# Does the reflection correction fail for thin wafers?

No. The dashed curve in panel (a) rises towards thin wafers because the sample's transmittance was deliberately entered 0.1 % too low. With correct inputs, the inversion in this model of polished silicon wafers (fringes averaged out) returns the true oxygen absorption $\alpha$ at every thickness $d$. The same curve also tells you something that isn't plotted: how many times the detected light crosses the sample, on average.

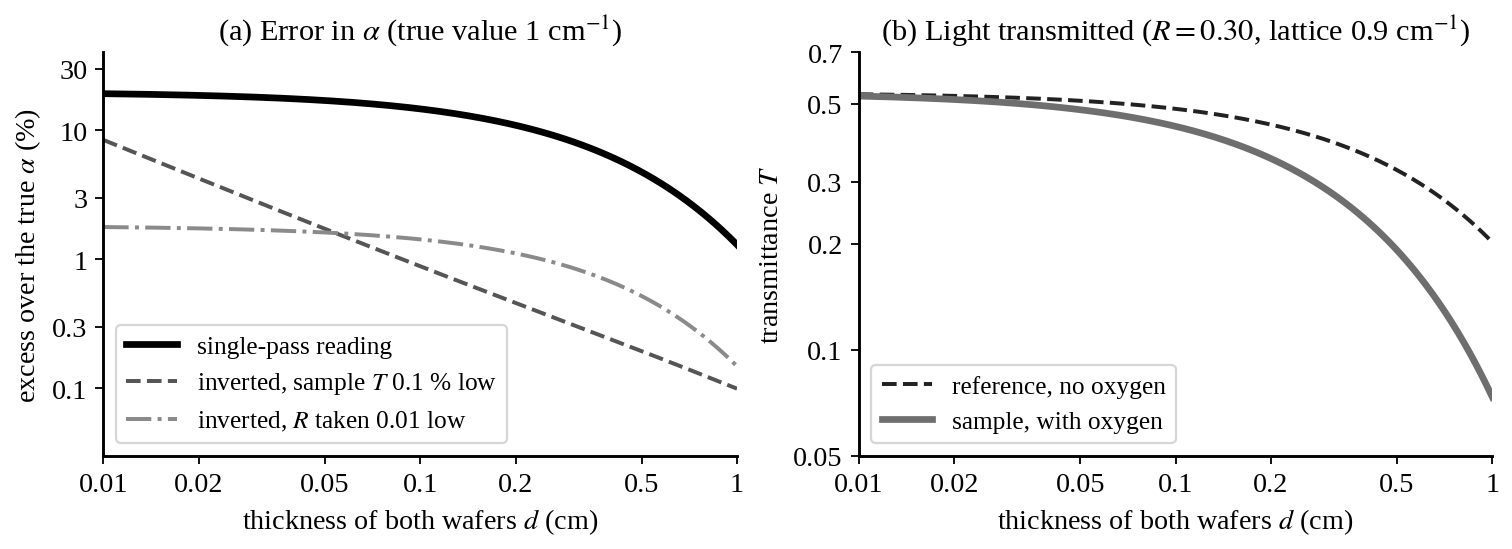

Suppose the light crossed only once. A transmittance 0.1 % low would then mimic an extra absorption of $0.001/d$. At $d=0.01$ cm that is 0.1 cm⁻¹, or 10 % of the true $\alpha$.

Now read the dashed curve at the left edge. It lies below 10 %, because light that crosses $N$ times on average needs only $1/N$ as much extra absorption to lose the same 0.1 %. So divide 10 % by your reading: $N\approx1.2$. The black curve supports this: its excess at the left edge is roughly $N-1$, the crossings that the single-pass formula ignores.

Repeat this at the right edge, where a single crossing would give 0.1 %. You'll find $N\approx1$: little light survives extra crossings of the sample. More survives in the reference, which absorbs less, so the black curve still shows an error of about 1.3 %.